\section*{Start-up time of a resonator loop with cubic gain saturation: comments in the margin}

\paragraph{1. The loop, with its premises.}
A resonator has displacement $x$, velocity $v=\dot x$, effective mass $m$, angular frequency $\omega_0$ and quality factor $Q$. Its spring is linear, its damping force is $-(m\omega_0/Q)v$, and the strain that sets $\omega_0$ is constant during start-up. The feedback force is a function of the instantaneous velocity, without delay, and noise forces are left out. The drive is
\begin{equation}
F=G\,\frac{m\omega_0}{Q}\,v\left(1-\frac{v^2}{V^2}\right),\qquad G>1 .
\end{equation}
The velocity $V$ sets the strength of the saturation. For $|v|\ll V$ the drive divided by the magnitude of the damping force is $G$, and this ratio is what ``small-signal loop gain'' means here. Newton's law, divided by $m$, gives
\begin{equation}
\ddot x+\omega_0^2x=\frac{\omega_0}{Q}\left[(G-1)v-\frac{G}{V^2}v^3\right].
\end{equation}
The linear part of the bracket carries $G-1$, because the damping has been subtracted from the drive. The cubic part carries the full $G$, because the damping has no cubic part to subtract.

\paragraph{2. Where the saturated amplitude comes from.}
Let the motion be sinusoidal with displacement amplitude $A$, so that the velocity amplitude is $\omega_0A$. The net power fed in is $m\dot x$ times the right side of the equation of motion. Over one cycle the mean of $\sin^2$ is $1/2$ and the mean of $\sin^4$ is $3/8$. The mean net power is therefore
\begin{equation}
\overline P=\frac{m\omega_0}{Q}\left[\frac{G-1}{2}\,\omega_0^2A^2-\frac{3G}{8V^2}\,\omega_0^4A^4\right].
\end{equation}
It vanishes at a nonzero amplitude $A_s$ given by
\begin{equation}
A_s^2=\frac{4}{3}\,\frac{G-1}{G}\,\frac{V^2}{\omega_0^2}.
\end{equation}
At this point $A_s$ is a length obtained from a power balance. Comment 5 shows that the amplitude does settle there.

\paragraph{3. Does the cubic law still describe saturation at $A_s$?}
The drive $v(1-v^2/V^2)$ rises with $v$ as long as $v^2<V^2/3$. The largest squared velocity of the sinusoid at $A_s$ is
\begin{equation}
\omega_0^2A_s^2=\frac{4(G-1)}{3G}V^2 .
\end{equation}
The condition $4(G-1)/(3G)<1/3$ is equivalent to $4G-4<G$, that is, to $G<4/3$. With such a gain the drive grows with velocity throughout the cycle, less than proportionally, and does not fold back. A gain barely above one meets this condition.

\paragraph{4. The small parameter is $(G-1)/Q$.}
Measure length in $A_s$ and time in $1/\omega_0$:
\begin{equation}
x=A_s\,\xi(\tau),\qquad \tau=\omega_0t,\qquad v=\omega_0A_s\,\xi',
\end{equation}
where a prime means $d/d\tau$. Put this into the equation of motion and divide by $\omega_0^2A_s$. The cubic coefficient becomes $G\omega_0^2A_s^2/V^2=4(G-1)/3$, so a common factor $G-1$ comes out:
\begin{equation}
\xi''+\xi=\varepsilon\left(\xi'-\frac43\,\xi'^3\right),\qquad \varepsilon=\frac{G-1}{Q}.
\end{equation}
One parameter remains. Both the linear and the cubic force are of order $\varepsilon$ when $\xi'$ is of order one. Bringing $G$ closer to one at fixed $Q$ thus makes the motion more nearly sinusoidal on the scale of its own saturated amplitude.

\paragraph{5. From the oscillation to its amplitude.}
Define the relative amplitude $a$ and the phase $\psi$ at every instant by
\begin{equation}
\xi=a\cos\psi,\qquad \xi'=-a\sin\psi,\qquad a=\sqrt{\xi^2+\xi'^2}.
\end{equation}
This is a change of variables, valid for $a>0$, and involves no approximation. Differentiating $a^2$ gives $aa'=\xi'(\xi+\xi'')$. The scaled equation of motion replaces the bracket, and division by $a$ yields
\begin{equation}
a'=\varepsilon a\sin^2\psi\left(1-\frac43a^2\sin^2\psi\right).
\end{equation}
For the phase, differentiate $\tan\psi=-\xi'/\xi$. This gives $\psi'=(\xi'^2-\xi\xi'')/a^2$, and inserting $\xi''$ leads to
\begin{equation}
\psi'=1+\varepsilon\sin\psi\cos\psi\left(1-\frac43a^2\sin^2\psi\right).
\end{equation}
Write $\psi=\tau+\varphi$. Then $a$ and $\varphi$ both change at a rate of order $\varepsilon$, while the right sides are periodic in $\tau$ with period $2\pi$. First-order averaging replaces the right sides by their means over one period at fixed $a$ and $\varphi$. The means of comment 2 give
\begin{equation}
a'=\varepsilon\left(\frac a2-\frac43\cdot\frac38\,a^3\right)=\frac{\varepsilon}{2}\,a\,(1-a^2),\qquad \varphi'=0 .
\end{equation}
The phase mean vanishes because $\sin\psi\cos\psi$ and $\sin^3\psi\cos\psi$ are derivatives of periodic functions. The amplitude equation has a rest point at $a=1$, which is $A=A_s$. For $0<a<1$ the amplitude rises, and for $a>1$ it falls, so every positive starting amplitude tends to $A_s$.

\paragraph{6. What averaging does to a crossing time.}
The averaging theorem applies to smooth periodic right sides of order $\varepsilon$ on a bounded region. It states that the averaged and the full solution, started alike, differ by at most $M\varepsilon$ for times $\tau$ up to a fixed multiple of $1/\varepsilon$, once $\varepsilon$ is small enough. The constant $M$ does not depend on $\varepsilon$. The starting value $a_0$ and the target $f$, with $0<a_0<f<1$, are held fixed as $\varepsilon\to0$.

A start-up time needs one more step, since it is a statement about $\tau$ and not about $a$. Let the averaged amplitude reach $f$ at $\tau_*$. Its slope there is $\varepsilon f(1-f^2)/2$. A shift of $\tau$ by a fixed number $K$ moves it by $K\varepsilon f(1-f^2)/2$, up to terms of order $\varepsilon^2$. Choose $K$ so that $Kf(1-f^2)/2>M$. For small enough $\varepsilon$ the full solution is then below $f$ at all times up to $\tau_*-K$ and above $f$ at $\tau_*+K$. Its first crossing lies between these times. The error in $\tau$ is bounded while $\tau_*$ grows as $1/\varepsilon$, so the relative error of the start-up time is of order $\varepsilon$.

\paragraph{7. The factor of two between amplitude and amplitude squared.}
Return to time $t$ and define the growth rate
\begin{equation}
\gamma=\frac{\omega_0(G-1)}{2Q},\qquad \frac{dA}{dt}=\gamma A\left(1-\frac{A^2}{A_s^2}\right).
\end{equation}
With $u=A^2/A_s^2$ the chain rule gives $\dot u/u=2\dot A/A$, hence
\begin{equation}
\frac{du}{dt}=2\gamma\,u(1-u).
\end{equation}
This is the logistic equation. It holds for the square of the amplitude, with rate $2\gamma=\omega_0(G-1)/Q$. The amplitude itself starts with rate $\gamma$.

The linear loop confirms the half. Without the cubic term, $\xi''-\varepsilon\xi'+\xi=0$ has solutions $e^{\lambda\tau}$ with
\begin{equation}
\lambda=\frac{\varepsilon}{2}\pm i\sqrt{1-\frac{\varepsilon^2}{4}}\qquad(\varepsilon<2).
\end{equation}
The envelope grows as $e^{\varepsilon\tau/2}=e^{\gamma t}$, in agreement with the averaged equation at small $a$.

Near saturation the rate is different. Put $a=1-\delta$ with $\delta\ll1$. To first order in $\delta$, $\delta'=-\varepsilon\delta$, so the remaining gap closes at the rate $2\gamma$. The amplitude leaves rest at one rate and approaches $A_s$ at twice that rate.

\paragraph{8. Integrating the logistic equation.}
Separate the variables and split the fraction:
\begin{equation}
2\gamma\,dt=\frac{du}{u(1-u)}=\left(\frac1u+\frac1{1-u}\right)du .
\end{equation}
Both $u$ and $1-u$ are positive during the rise, so the logarithms need no modulus. Integration from $u_0=A_0^2/A_s^2$ at $t=0$ gives
\begin{equation}
2\gamma t=\ln\frac{u\,(1-u_0)}{u_0\,(1-u)} .
\end{equation}
Solved for $u$, this reads
\begin{equation}
u(t)=\frac{1}{1+(1/u_0-1)e^{-2\gamma t}} .
\end{equation}
The initial amplitude contains displacement and velocity together: $A_0^2=x(0)^2+v(0)^2/\omega_0^2$. A resonator released at $x(0)=0$ with nonzero velocity therefore has a nonzero $A_0$. With $A_0=0$ the noise-free loop stays at rest, and no start-up time exists.

\paragraph{9. Reading off the start-up time.}
Set $u=f^2$ for the moment when the amplitude reaches $fA_s$, and divide by $2\gamma$:
\begin{equation}
t_f=\frac1\gamma\left[\ln\frac{A_s}{A_0}+\frac12\ln\frac{f^2}{1-f^2}+\frac12\ln\left(1-\frac{A_0^2}{A_s^2}\right)\right].
\end{equation}
The first term came from $-\ln u_0=2\ln(A_s/A_0)$, and the half in front of the other two is what remains of $1/(2\gamma)$. The last term is negative and tends to zero for $A_0/A_s\to0$. Dropping it for $A_0\ll A_s$ lengthens the result by
\begin{equation}
\Delta t=-\frac{1}{2\gamma}\ln\left(1-\frac{A_0^2}{A_s^2}\right),
\end{equation}
which to leading order is $A_0^2/(2\gamma A_s^2)$. For $f=0.9$ the middle term is $0.725$, and the start-up time becomes
\begin{equation}
t_f\simeq\frac{2Q}{\omega_0(G-1)}\left[\ln\frac{A_s}{A_0}+0.725\right].
\end{equation}

\paragraph{10. What the added constant contains.}
Unsaturated growth $A_0e^{\gamma t}$ would reach $fA_s$ after $[\ln(A_s/A_0)+\ln f]/\gamma$. Subtract this from $t_f$, again for $A_0\ll A_s$. The terms in $\ln f$ cancel, and the delay due to saturation is
\begin{equation}
t_{\rm sat}=\frac{1}{2\gamma}\ln\frac{1}{1-f^2}.
\end{equation}
The constant in the start-up time is thus the sum of $\ln f$, which is negative because the target lies below $A_s$, and $\gamma t_{\rm sat}$, which is positive because the gain falls on the way. The delay does not depend on $A_0$.

\paragraph{11. Changing the gain also moves the logarithm.}
The prefactor suggests that $t_f$ is inversely proportional to $G-1$. But $A_s$ depends on $G$ too. At fixed $V$, $\omega_0$ and $A_0$, comment 2 gives
\begin{equation}
\frac{d\ln A_s}{dG}=\frac12\left(\frac1{G-1}-\frac1G\right)=\frac{1}{2G(G-1)} .
\end{equation}
Let $B=\ln(A_s/A_0)+\frac12\ln[f^2/(1-f^2)]$ be the bracket of the start-up time. Then, at fixed $Q$ and $f$,
\begin{equation}
\frac{d\ln t_f}{d\ln(G-1)}=-1+\frac{1}{2GB}.
\end{equation}
The second term has the opposite sign: a higher gain speeds up the growth but also raises the amplitude to be reached. For $B>1/(2G)$ the first effect prevails, and more gain shortens the start-up.

\paragraph{12. Illustration: a resonant strain gauge.}
A model gauge resonates at 100 kHz. Its assumed parameters are $Q=10000$, $G=1.05$, a saturation velocity $V=0.3$ m/s and an initial amplitude $A_0=0.1$ nm. The target is $f=0.9$. The steps are as follows.
\begin{itemize}
\item The saturated amplitude from comment 2 is $A_s=120$ nm, so that $\ln(A_s/A_0)=7.09$.
\item The growth rate from comment 7 is $\gamma=1.57$ s$^{-1}$, and its inverse is 0.637 s.
\item The bracket of the start-up time is $B=7.82$.
\end{itemize}
The result is
\begin{equation}
t_f=\frac{B}{\gamma}=4.98\ \mathrm{s}.
\end{equation}
Of this time, saturation contributes $t_{\rm sat}=0.529$ s. Dropping the last logarithm of comment 9 changes the result by 220 ns, which is less than one oscillation period. The local exponent of comment 11 is $-0.939$, so a slight increase of $G-1$ shortens the start-up a little less than in inverse proportion. These values belong to the model gauge with the assumed parameters.

The amplitude $A$ of the model gauge is plotted on a logarithmic scale against time, from the averaged equation and for unsaturated growth, with $f_0=\omega_0/2\pi=100$ kHz, $Q=10000$, $G=1.05$, $V=0.3$ m/s and $A_0=0.1$ nm held fixed. Most of the start-up time is spent on the straight exponential rise, where the two curves coincide. Near $A_s$ the saturated curve bends over and reaches the target $fA_s$ at 4.98 s, whereas unsaturated growth would cross it at 4.45 s.

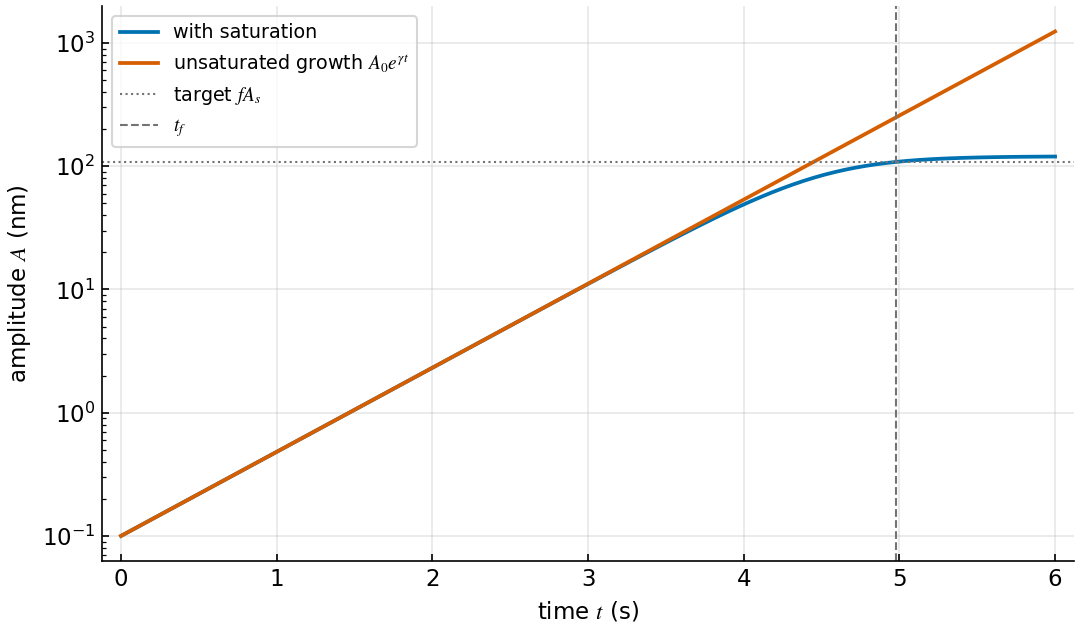

